# Limits and scaling in the nearest-neighbour Gupta (RGL) model

## Parameters and dimensions

**Lecturer:** Take atoms at rest, all equivalent, each with $z$ nearest neighbours at a common distance $r$. Farther neighbours do not interact, and the list of neighbours stays fixed when $r$ changes. The Gupta or Rosato–Guillopé–Legrand (RGL) model gives each atom the energy

$$E(z,x)=Az\,e^{-px}-\xi\sqrt z\,e^{-qx},\qquad x=\frac{r}{r_0}-1, \tag{1}$$

measured from free atoms. The energies $A$ and $\xi$ are positive, and the pure numbers $p$ and $q$ obey $p>q>0$. The length $r_0$ is the equilibrium distance in a reference crystal with coordination $z_0>1$ and volume $\Omega$ per atom. Primes will denote derivatives with respect to $x$.

**Student:** That makes five parameters, but as a function of $r$ the energy contains four combinations: $Ae^{p}$, $\xi e^{q}$, $p/r_0$ and $q/r_0$. One of your five is redundant.

**Lecturer:** The demand that $r_0$ be the equilibrium distance removes it. The condition $E'(z_0,0)=0$ reads $pAz_0=q\xi\sqrt{z_0}$, so the cohesive energy $E_c=-E(z_0,0)$ is

$$E_c=\xi\sqrt{z_0}\left(1-\frac qp\right). \tag{2}$$

Conversely, $Az_0=qE_c/(p-q)$ and $\xi\sqrt{z_0}=pE_c/(p-q)$. With the relative coordination $n=z/z_0$, equation (1) becomes

$$\frac{E}{E_c}=\frac{q\,n\,e^{-px}-p\sqrt n\,e^{-qx}}{p-q}. \tag{3}$$

**Student:** Now there is one energy and one length, so dimensional analysis makes the bulk modulus $B$ proportional to $E_c/\Omega$. What is left to calculate?

**Lecturer:** The coefficient, a function of $p$ and $q$ that dimensions cannot fix. Under uniform dilation the volume per atom is $\Omega(1+x)^3$, so the pressure and the modulus are

$$P=-\frac{E'}{3\Omega(1+x)^2},\qquad B=-\frac{1+x}{3}\,P'=\frac{1}{9\Omega}\left[\frac{E''}{1+x}-\frac{2E'}{(1+x)^2}\right].$$

At $n=1$ and $x=0$, equation (3) gives $E'=0$, $E''=pqE_c$ and $E'''=-pq(p+q)E_c$. The pressure derivative of the modulus there is $B_P=B'/P'=1-E'''/(3E'')$. For the reference crystal at equilibrium,

$$9B\Omega=pq\,E_c,\qquad B_P=1+\frac{p+q}{3}. \tag{4}$$

This singles out the product of the exponents, so define

$$s=\sqrt{pq},\qquad \epsilon=\frac qp,\qquad u=sx.$$

In these variables

$$\frac{E}{E_c}=\frac{\epsilon\,n\,e^{-u/\sqrt\epsilon}-\sqrt n\,e^{-\sqrt\epsilon\,u}}{1-\epsilon}. \tag{5}$$

The scale of energy is $E_c$, the scale of displacement is $r_0/s$, and at given $n$ the shape of the curve depends on $\epsilon$ alone. Neither $E_c$ nor $r_0$ has regimes of its own, since energies are proportional to $E_c$, lengths to $r_0$ and moduli to $E_c/r_0^3$. That leaves $n$, $\epsilon$, the strain and $s$ to be examined.

## Changing the coordination

**Student:** Removing neighbours removes attraction. I would expect the remaining bonds to grow longer.

**Lecturer:** It removes repulsion too. The repulsion scales as $n$ and the attraction as $\sqrt n$, so for $n<1$ the repulsion loses the larger fraction. Setting $E'=0$ in (3) gives $e^{(p-q)x}=\sqrt n$, whose solution is

$$x_n=\frac{\ln(z/z_0)}{2(p-q)}. \tag{6}$$

Bonds contract for $z<z_0$ and lengthen for $z>z_0$. I assume $x_n>-1$ throughout, so that the bond length is positive.

At this strain the factors $n\,e^{-px_n}$ and $\sqrt n\,e^{-qx_n}$ are both equal to $n^\nu$, with

$$\nu=\frac{p-2q}{2(p-q)}=\frac{1-2\epsilon}{2(1-\epsilon)}.$$

Measuring the strain from there, $y=x-x_n$, turns (3) into

$$E=E_c\,n^\nu\,\frac{q\,e^{-py}-p\,e^{-qy}}{p-q}. \tag{7}$$

Every coordination therefore has the same curve, shifted by $x_n$ and multiplied by $n^\nu$. Its curvature at $y=0$ is $pqE_cn^\nu>0$, so that point is a minimum, of energy

$$E_{\min}(z)=-E_c\left(\frac{z}{z_0}\right)^{(p-2q)/[2(p-q)]}. \tag{8}$$

**Student:** For positive $\nu$ that curvature falls with $n$. Are the shorter bonds softer, then?

**Lecturer:** The curvature is per atom, and each atom owns $z/2$ bonds. The stiffness per bond is

$$k=\frac2z\,\frac{d^2E}{dr^2}=k_0\,n^{\nu-1},\qquad k_0=\frac{2pqE_c}{z_0r_0^2}.$$

Since $\nu<1/2$ for every allowed $\epsilon$, the bonds stiffen as they shorten.

## Large p/q

**Student:** As $\epsilon\to0$ the exponent tends to $1/2$, and (2) tends to $\xi\sqrt{z_0}$. So I may drop the repulsion.

**Lecturer:** You may drop it from the value of the minimum, where it is the fraction $\epsilon$ of the attraction. Each derivative, however, multiplies that ratio by $p/q$. The two forces are equal in magnitude, and the repulsion contributes $1/\epsilon$ times as much curvature as the attraction. The term you would discard thus dominates the bulk modulus. Expanding (6) and (8) in $\epsilon$ gives the leading corrections:

$$\nu=\frac12-\frac\epsilon2+O(\epsilon^2),\qquad x_n=\frac{\ln n}{2p}\left[1+\epsilon+O(\epsilon^2)\right],$$

$$E_{\min}=-E_c\sqrt n\left[1-\frac\epsilon2\ln n+O(\epsilon^2)\right]. \tag{9}$$

For $n<1$ the correction deepens the binding beyond the square-root law.

**Student:** The logarithm is unbounded as $n\to0$, so your correction need not be small.

**Lecturer:** The expansion is indeed not uniform in $n$. The full factor multiplying $-E_c\sqrt n$ is $\exp[-\epsilon\ln n/(2(1-\epsilon))]$. Define the crossover as the point where its exponent has magnitude one:

$$|\ln n|=2\left(\frac pq-1\right). \tag{10}$$

A bound atom has at least one neighbour, so for $n\le1$ we have $|\ln n|\le\ln z_0$. No such coordination reaches the crossover when $p/q>1+\tfrac12\ln z_0$.

**Student:** And does the contraction vanish at large $p/q$? Equation (6) contains the difference of the exponents, and a large ratio does not determine that.

**Lecturer:** The answer depends on how the limit is taken. Hold $E_c$ and $r_0$ fixed and compare three paths.

1. Let $p\to\infty$ at fixed $q$. The contraction vanishes as $1/p$ and $B$ grows in proportion to $p$. The curve (3) becomes a hard wall at $r_0$, with the tail $-E_c\sqrt n\,e^{-qx}$ for $x>0$.
2. Let $q\to0$ at fixed $p$. The strain $x_n$ tends to the finite value $\ln n/(2p)$, while $B$ vanishes in proportion to $q$. The curve flattens to $-E_c\sqrt n$ at every fixed $x$.
3. Let $\epsilon\to0$ at fixed $s$, which keeps $B$ constant. Then $x_n=\sqrt\epsilon\,\ln n/[2s(1-\epsilon)]$ vanishes as $\sqrt\epsilon$, while $B_P=1+s(1+\epsilon)/(3\sqrt\epsilon)$ diverges.

All three lead to the square-root law for the energy, yet the modulus becomes infinite on the first, zero on the second and stays finite on the third.

## Small p/q

**Student:** Go the other way. At $p=2q$ the exponent $\nu$ vanishes, and a dimer is bound as strongly per atom as the crystal. That looks like a mistake in the algebra.

**Lecturer:** Put $p=2q$ directly into (3) and complete the square:

$$\frac{E}{E_c}=\left(\sqrt n\,e^{-qx}-1\right)^2-1.$$

The minimum is $-1$ for any $n$, because the contraction restores all the binding that left with the lost neighbours. Near this point write $\epsilon=\tfrac12-\delta$. Then

$$\nu=\frac{2\delta}{1+2\delta},\qquad E_{\min}=-E_c\left[1+2\delta\ln n+O(\delta^2)\right].$$

For $p>2q$ the higher coordination has the lower energy. For $q<p<2q$ the order is reversed, and the reference crystal lies above a collection of separate dimers. The ratio $p/q=2$ is the boundary between these regimes.

**Student:** Further on, at $p=q$, the denominator of (3) vanishes. Surely the curve diverges there.

**Lecturer:** For $n=1$ the numerator vanishes as well. Write $p=se^{\eta}$ and $q=se^{-\eta}$, so that $\eta=\tfrac12\ln(p/q)$, and define $g(\eta)=\exp(-\eta-ue^{\eta})$. At $n=1$ equation (5) is then

$$\frac{E}{E_c}=\frac{g(\eta)-g(-\eta)}{2\sinh\eta}.$$

The first and third derivatives of $g$ at $\eta=0$ are $-(1+u)e^{-u}$ and $-(1+u+u^3)e^{-u}$. Dividing the two series gives

$$\frac{E}{E_c}=-(1+u)\,e^{-u}-\frac{\eta^2}{6}\,u^3e^{-u}+O(\eta^4).$$

The reference curve has a finite limit, although $A$ and $\xi$ diverge as $1/\eta$ at fixed $E_c$. For $n<1$ the strain $x_n=\ln n/(4s\sinh\eta)$ reaches $-1$ before $\eta$ reaches zero, so the premise of a positive bond length excludes the limit.

**Student:** The correction starts at $u^3$. Then cohesion, volume and bulk modulus together cannot tell me on which side of $p=2q$ a parameter set lies.

**Lecturer:** They cannot, since by (4) they fix $s$ and leave $\epsilon$ free. The pressure derivative supplies the missing information: $B_P=1+\tfrac23s\cosh\eta$ increases with $p/q$ at fixed $s$. At $p=2q$ we have $\cosh\eta=3/(2\sqrt2)$, so

$$p>2q\quad\Longleftrightarrow\quad B_P>1+\frac{s}{\sqrt2}. \tag{11}$$

## Small and large strain

**Student:** The modulus describes a parabola. With two very different decay lengths, I doubt that $r_0/s$ measures the range of that parabola.

**Lecturer:** For small $\epsilon$ the range is shorter. Expand (7) about its minimum:

$$E=E_c\,n^\nu\left[-1+\frac{pq}{2}\,y^2\left(1-\frac{p+q}{3}\,y+O(y^2)\right)\right].$$

The cubic term equals the quadratic one in magnitude at $|y|=y_h=3/(p+q)$. For small $\epsilon$ this is $3\sqrt\epsilon/s$ to leading order.

Far from the minimum, factor out the dominant exponential:

$$\frac{E}{E_c\,n^\nu}=-\frac{e^{-qy}}{1-\epsilon}\left[1-\epsilon\,e^{-(p-q)y}\right]=\frac{\epsilon\,e^{-py}}{1-\epsilon}\left[1-\frac{e^{(p-q)y}}{\epsilon}\right].$$

The first form suits stretching and the second suits compression, and in each the second term in the bracket is the whole relative correction. Repulsion and attraction cancel at $y=-y_*$, where

$$y_*=\frac{\ln(p/q)}{p-q}.$$

The condition $E''=0$ reads $e^{(p-q)y}=p/q$, so the inflection point lies at $y=+y_*$. There the restoring force per atom, $dE/dr$, reaches its maximum:

$$F_{\max}=\frac{qE_c\,n^\nu}{r_0}\,\epsilon^{\epsilon/(1-\epsilon)}. \tag{12}$$

The last factor tends to $1/e$ as $\epsilon\to1$, and for small $\epsilon$ it is $1-\epsilon\ln(1/\epsilon)$ to first order.

**Student:** So a steeper wall raises the modulus without limit, but the largest force saturates?

**Lecturer:** On the first path it saturates at $qE_cn^\nu/r_0$. On the third path, at constant modulus, it vanishes as $\sqrt\epsilon$. As $\epsilon\to0$ three strains separate: the harmonic range $y_h\simeq3/p$, the inflection $y_*\simeq\ln(1/\epsilon)/p$, and the decay range of the tail, $1/q=1/(\epsilon p)$. The first two separate logarithmically, because $y_*/y_h=\tfrac23\eta\coth\eta$. This ratio increases with $\eta$ and passes through one at $p/q$ = 13.1.

## Small and large s

**Student:** You scaled $s$ out of (5). How can it have regimes?

**Lecturer:** It returns through $r=r_0(1+u/s)$, because the volume depends on the full bond length. Take a three-dimensional structure of coordination $z$, with volume $\Omega_n$ per atom and modulus $B_n$ at its own minimum. There $9B_n\Omega_n=r^2\,d^2E/dr^2$, and (7) gives

$$\frac{9B_n\Omega_n}{|E_{\min}|}=s^2(1+x_n)^2=s^2\left[1+\frac{\sqrt\epsilon\,\ln n}{s(1-\epsilon)}+O(s^{-2})\right].$$

At large $s$ and fixed $\epsilon$, the first relation in (4) therefore carries over to every such structure, with a relative correction of order $1/s$. As $s$ decreases, the contraction for $n<1$ grows as $1/s$, and the bond length reaches zero at

$$s_c=\frac{\sqrt\epsilon\,|\ln n|}{2(1-\epsilon)}.$$

Our premise $x_n>-1$ means $s>s_c$. It holds for all $z\ge1$ if $p-q>\tfrac12\ln z_0$.

## Coordination close to the reference value

**Student:** Around a vacancy the atoms are not equivalent, and they cannot all choose their own bond length. Equation (8) does not apply there.

**Lecturer:** For that case change the premise. Hold every atom on its lattice site and add up the energies (1), each with its own $z$ and with $x=0$. Writing $n=1-d$,

$$\frac{E(z,0)}{E_c}=\frac{\epsilon n-\sqrt n}{1-\epsilon}=-1+\nu d+\frac{d^2}{8(1-\epsilon)}+O(d^3). \tag{13}$$

The relaxed energy (8) expands as $E_{\min}/E_c=-1+\nu d+\tfrac12\nu(1-\nu)d^2+O(d^3)$. The linear terms agree, and the difference is

$$E(z,0)-E_{\min}(z)=\frac{\epsilon\,E_c\,d^2}{8(1-\epsilon)^2}+O(d^3).$$

Uniform relaxation thus enters at second order in the lost coordination, with a coefficient that vanishes at large $p/q$. At large $n$ the two energies part company. The rigid one is lowest at $n=1/(4\epsilon^2)$ and turns positive beyond $n=1/\epsilon^2$, whereas the relaxed one stays negative.

Now form a vacancy at a fixed number of atoms, counting the removed atom at the bulk energy $-E_c$. Its $z_0$ former neighbours each have $d=1/z_0$, so the unrelaxed formation energy is

$$E_v=z_0\left[E(z_0-1,0)+E_c\right]=E_c\left[\nu+\frac{1}{8z_0(1-\epsilon)}+O(z_0^{-2})\right]. \tag{14}$$

It tends to $E_c/2$ when both $p/q$ and $z_0$ are large. Since $\nu=\delta/(1-\epsilon)$, the second term outweighs the first in the window $|\delta|<1/(8z_0)$ around $p=2q$.

## Numbers for a metal with large p/q

**Student:** How large are these corrections for a metal such as rhodium, if I describe it with a large $p/q$?

**Lecturer:** As a stand-in take a face-centred cubic model metal, with $z_0$ = 12 and $\Omega=r_0^3/\sqrt2$. Its assumed parameters are $p$ = 18, $q$ = 2, $E_c$ = 6 eV and $r_0$ = 2.7 Å. The results belong to this model and are not properties of rhodium itself.

The dimensionless groups are $\epsilon$ = 0.111, $s$ = 6 and $\nu$ = 0.4375. Equation (2) and the equilibrium condition give $\xi$ = 1.95 eV and $A$ = 0.0625 eV. With $\Omega$ = 13.9 Å³, equation (4) gives $B$ = 276 GPa and $B_P$ = 7.67, above the threshold of 5.24 in (11).

The table covers the body-centred cubic lattice ($z=8$), the simple cubic lattice (6), a square layer (4), a chain (2) and a dimer (1). Its four energy columns are binding energies per atom in eV.

| $z$ | Contraction $-x_n$ (%) | $k/k_0$ | Relaxed, (8) | $E_c\sqrt n$ | First order, (9) | Rigid, $-E(z,0)$ |
|---|---|---|---|---|---|---|
| 8 | 1.27 | 1.26 | 5.02 | 4.90 | 5.01 | 5.01 |
| 6 | 2.17 | 1.48 | 4.43 | 4.24 | 4.41 | 4.40 |
| 4 | 3.43 | 1.86 | 3.71 | 3.46 | 3.68 | 3.65 |
| 2 | 5.60 | 2.74 | 2.74 | 2.45 | 2.69 | 2.63 |
| 1 | 7.77 | 4.05 | 2.02 | 1.73 | 1.97 | 1.89 |

**Student:** For the dimer the square-root law falls short of (8) by 14 %. Is this ratio $p/q$ really large?

**Lecturer:** For the energy the expansion parameter is $\tfrac12\epsilon|\ln n|$, which is 0.138 for the dimer. Including it reduces the shortfall to 2.6 %. The crossover (10) lies at $|\ln n|$ = 16, whereas the dimer has 2.48. The dimer's $s_c$ is 0.466, less than a tenth of $s$. For the vacancy, the unexpanded form of (14) gives 2.698 eV, its first term gives 2.625 eV, and its first two terms give 2.695 eV.

For the strain scales the ratio is not yet large. We have $y_h$ = 0.150, $y_*$ = 0.137 and $1/q$ = 0.500, so $y_*$ is still below $y_h$, opposite to their order as $\epsilon\to0$.

**Student:** Then which of the results come from the ratio, and which from the cohesion and the modulus that you assumed?

**Lecturer:** Follow the third path, keeping $E_c$, $r_0$ and $s$, and hence $B$, at the model's values. The force in the last column is (12) for the reference crystal, and the row $p/q=9$ is our model metal.

| $p/q$ | $\nu$ | Dimer contraction (%) | Dimer binding per atom (eV) | $B_P$ | $F_{\max}$ (eV/Å) |
|---|---|---|---|---|---|
| 2 | 0 | 29.3 | 6 | 5.24 | 4.71 |
| 4 | 0.333 | 13.8 | 2.62 | 6 | 4.20 |
| 9 | 0.438 | 7.77 | 2.02 | 7.67 | 3.38 |
| 16 | 0.467 | 5.52 | 1.88 | 9.50 | 2.77 |

All four rows share the same cohesive energy, bond length and bulk modulus in the reference crystal. Compared with $p=2q$, the model metal has a dimer that contracts less and is less strongly bound, a crystal that stiffens faster under pressure, and a smaller maximum restoring force.

The ratio $p/q$ varies continuously in the figure, which shows the relaxed binding energy per atom (8) for five coordinations, with $E_c$ = 6 eV and $z_0$ = 12 held fixed. All the curves cross at $p=2q$, and to the left of that point the dimer is the most strongly bound. At large $p/q$ each curve with $z<z_0$ falls towards the square-root law $E_c\sqrt n$, but at the ratio of our model metal the dimer, with 2.02 eV, is still above its limit of 1.73 eV.

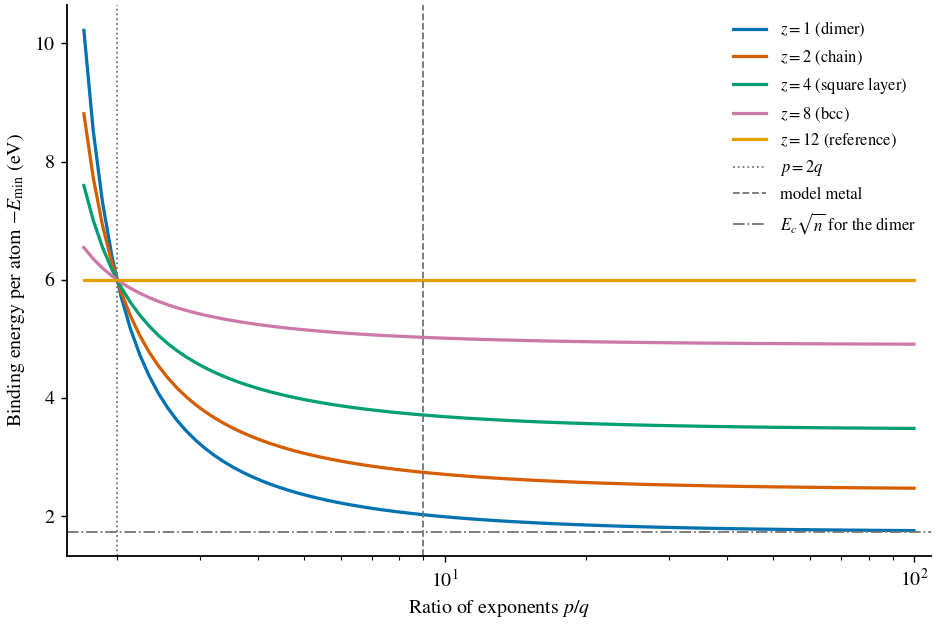

